\textbf{Student.} A nickel dot lowers the barrier on n-type silicon. Electrons should then see the nickel barrier, whatever the dot's size. Why would radius matter?

\textbf{Lecturer.} Because the surrounding surface also shapes the potential above the dot. Take a flat silicon surface in a ferrocene/ferrocenium electrolyte. The silicon--liquid barrier is $\phi_0$, and one isolated circular dot of radius $R_0$ has barrier $\phi_0-\Delta$. All barriers are in volts, $z$ points into the silicon, and $q>0$ is the elementary charge. The premises are fixed surface barriers, nickel held at the solution potential, and a uniform depletion charge that the dot leaves unchanged, with $\Delta<V_{bb}$. The band bending away from the dot is $V_{bb}=\phi_0-V_n-V$, where $V_n$ is the distance from Fermi level to conduction band in the bulk and $V>0$ is forward bias. With
\begin{equation}
\eta=\frac{\varepsilon_r\varepsilon_0}{qN_D},\qquad W=\sqrt{2\eta V_{bb}},
\end{equation}
the dot adds a solution of Laplace's equation, $-\Delta\,\Omega/2\pi$, where $\Omega$ is the solid angle of the dot seen from the point; the half-space is treated as unbounded. On the axis, measured from the bulk Fermi level at $V=0$ and with the shift by $V$ left out,
\begin{equation}
\phi(z)=\phi_0-V_{bb}\left(\frac{2z}{W}-\frac{z^2}{W^2}\right)-\Delta\left(1-\frac{z}{\sqrt{z^2+R_0^2}}\right).
\end{equation}

\textbf{Student.} That is a lot of parameters. Can dimensional analysis thin them out?

\textbf{Lecturer.} The five quantities $R_0,\eta,V_{bb},\Delta$ and $V_T=k_BT/q$ contain two dimensions, length and voltage, so three groups remain. I choose
\begin{equation}
s=\frac{\Delta W}{2R_0V_{bb}},\qquad \zeta_0=\frac{R_0}{W}s^{1/3},\qquad \tau=\frac{V_T}{V_{bb}\zeta_0}.
\end{equation}
The slope at the metal is $\phi'(0)=(2V_{bb}/W)(s-1)$. For $s>1$ the band edge rises from the dot into the silicon, and the barrier lies inside. That is pinch-off:
\begin{equation}
\frac{\Delta}{V_{bb}}>\frac{2R_0}{W}.
\end{equation}

\textbf{Student.} So for small $s$ the whole dot is open?

\textbf{Lecturer.} Not its rim. At a distance $d\ll R_0$ inside the edge, the edge looks straight and $\Omega/2\pi=1-\arctan(z/d)/\pi$. The dot's contribution to the slope is $\Delta/(\pi d)$, which beats $2V_{bb}/W$ for $d<sR_0/\pi$. The open area for $s\ll1$ is therefore
\begin{equation}
A_{\rm open}\simeq\pi R_0^2\left(1-\frac{2s}{\pi}\right).
\end{equation}

\textbf{Student.} And for large $s$?

\textbf{Lecturer.} Scale depth by $z_0=\zeta_0W=R_0s^{1/3}$, so $x=z/z_0$, and put $p=R_0^2/z_0^2=s^{-2/3}$. Then $\phi=\phi_0+V_{bb}\zeta_0\,g(x)$ with
\begin{equation}
g=-2x+\zeta_0x^2-\frac2p\left(1-\frac{x}{\sqrt{x^2+p}}\right)
\simeq-2x-\frac1{x^2}+\zeta_0x^2+\frac{3p}{4x^4}.
\end{equation}
The first two terms peak at $x=1$ with value $-3$. A small perturbation changes a maximum, to first order, by its value there, so
\begin{equation}
\phi_0-\phi_{\rm eff}\simeq3V_{bb}\zeta_0\left(1-\frac{\zeta_0}{3}-\frac p4\right).
\end{equation}
Written out, the leading term is
\begin{equation}
\phi_{\rm eff}\simeq\phi_0-\gamma\left(\frac{V_{bb}}{\eta}\right)^{1/3},\qquad
\gamma=3\left(\frac{\Delta R_0^2}{4}\right)^{1/3}.
\end{equation}
The lowering scales as $(\Delta R_0^2N_DV_{bb})^{1/3}$.

\textbf{Student.} You need $\zeta_0$ small as well. What if it is large?

\textbf{Lecturer.} It cannot be when the dot is pinched off. The definitions give $\zeta_0=p\Delta/(2V_{bb})$, and $\Delta<V_{bb}$ with $p<1$ gives $\zeta_0<1/2$.

\textbf{Student.} Then where does temperature enter? A barrier height is not a current.

\textbf{Lecturer.} Through the area. Let each filament along $z$ carry thermionic current set by its local maximum inside the silicon, per unit area of the surface plane. At lateral distance $\rho=yz_0$, the leading potential is $g=-2x-x(x^2+y^2)^{-3/2}$. For small $y$ its local maximum inside the silicon sits at $x\simeq1-y^2$, with height $-3+\frac32y^2+\frac98y^4$. Integrating the Boltzmann factor relative to the axis gives, for $\tau\ll1$,
\begin{equation}
A_{\rm eff}\simeq\frac{2\pi\tau}{3}z_0^2(1-\tau),\qquad
\frac{2\pi\tau}{3}z_0^2=\frac{4\pi\gamma V_T}{9}\left(\frac{\eta}{V_{bb}}\right)^{2/3}.
\end{equation}
In the opposite limit, $\tau\gg1$, the leading lowering $3V_T/\tau$ raises the Boltzmann factor on the axis by just $3/\tau$, so the dot barely stands out.

\textbf{Student.} So I make $s$ huge and $\tau$ tiny, and the formulas become as good as I like.

\textbf{Lecturer.} You cannot do both at fixed $\Delta/V_T$. Multiply the two small parameters:
\begin{equation}
p\,\tau=\frac{2V_T}{\Delta}.
\end{equation}
The larger of the two is at least $\sqrt{2V_T/\Delta}$. Pinch-off with $\tau<1$ needs $1<s<(\Delta/2V_T)^{3/2}$.

\textbf{Student.} What about the ideality factor? The barrier now moves with bias.

\textbf{Lecturer.} For $V\gg V_T$, drop the reverse current and take $I\propto A_{\rm eff}\exp[(V-\phi_{\rm eff})/V_T]$. Define $1/n=V_T\,d\ln I/dV$. Since $dV_{bb}=-dV$, the leading expressions give
\begin{equation}
\frac1n=1-\zeta_0+\frac{2V_T}{3V_{bb}},\qquad
\zeta_0=\frac{\gamma}{3}\,\eta^{-1/3}V_{bb}^{-2/3}.
\end{equation}
The last term comes from $A_{\rm eff}$ and is $2\tau/3$ times $\zeta_0$. For $\tau\ll1$ and $\zeta_0\ll1$, $n\simeq1+\zeta_0$.

\textbf{Student.} Numbers, please. My dots have a radius of 50 nm.

\textbf{Lecturer.} At 300 K the compiled static dielectric constant of silicon is 11.7 (Ioffe Institute). The rest is a model: I assume $N_D=$ 10¹⁵ cm$^{-3}$, $\phi_0=$ 0.9 V, $V_n=$ 0.26 V and $\Delta=$ 0.3 V. At zero bias $V_{bb}=$ 0.640 V and $W=$ 910 nm. The groups are $s=$ 4.26, $\zeta_0=$ 0.0891 and $\tau=$ 0.453, so the model dot is pinched off.

The leading lowering is 0.171 V, and the first corrections bring it to 0.150 V. Maximising the full axial potential numerically gives 0.150 V, hence $\phi_{\rm eff}=$ 0.750 V.

\textbf{Student.} A few hundredths of a volt. Why fuss over corrections?

\textbf{Lecturer.} Because they sit in an exponent. The leading barrier alone overstates the Boltzmann factor by a factor of 2.23. The leading area is 6240 nm$^2$, but its first thermal correction is $-$45\%. Here $\sqrt{2V_T/\Delta}=$ 0.415, so changing the radius cannot make both $p$ and $\tau$ small. Treat that area as a scaling estimate. The leading expressions give $n=$ 1.07 at this band bending, against $1+\zeta_0=$ 1.09; for forward bias, recompute $V_{bb}$ first.

$R_0$ is varied in the figure, which shows the effective barrier at zero bias for fixed $\varepsilon_r=$ 11.7, $N_D=$ 10¹⁵ cm$^{-3}$, $\phi_0=$ 0.9 V, $V_{bb}=$ 0.640 V and $\Delta=$ 0.3 V. As the dot grows, the full axial maximum falls towards the nickel barrier. The leading term drops below the nickel barrier at large radii, whereas the first corrections keep the estimate close to the full result.

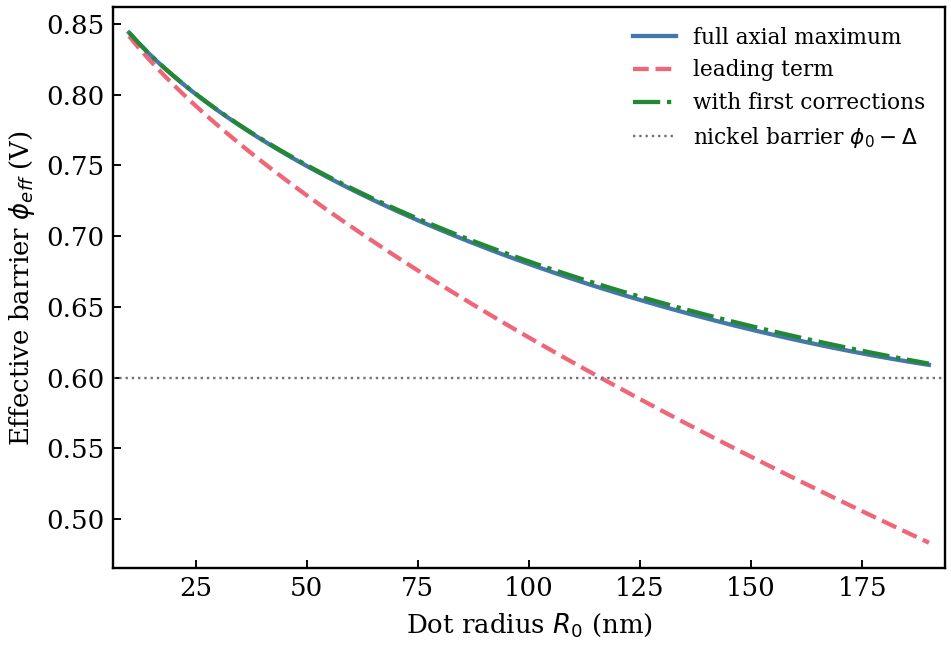

\textbf{Student.} And how far am I from the open regime?

\textbf{Lecturer.} Set $s=1$ and vary one quantity, holding the others fixed, $V_{bb}$ included unless it is the one varied:

\begin{center}
\begin{tabular}{llll}
Quantity & Crossover & Model value & Pinched side\\ \hline
$R_0$ & $\Delta\sqrt{\eta/(2V_{bb})}$ & 213 nm & below\\
$N_D$ & $\varepsilon_r\varepsilon_0\Delta^2/(2qV_{bb}R_0^2)$ & 1.82 × 10¹⁶ cm$^{-3}$ & below\\
$V_{bb}$ & $\eta\Delta^2/(2R_0^2)$ & 11.6 V & below\\
$\Delta$ & $R_0\sqrt{2V_{bb}/\eta}$ & 0.0703 V & above
\end{tabular}
\end{center}

\textbf{Student.} So smaller dots are better described by the pinch-off formulas?

\textbf{Lecturer.} The axial barrier is, since $p$ falls. For the area, the thermal correction grows, since $\tau$ grows. The second crossover, $\tau=1$, lies at
\begin{equation}
R_\tau=\Delta\sqrt{\frac{\eta}{2V_{bb}}}\left(\frac{2V_T}{\Delta}\right)^{3/2},
\end{equation}
which is 15.3 nm in the model. Your radius lies between the two crossovers: the barrier is inside the silicon, and its leading lowering still exceeds $3V_T$.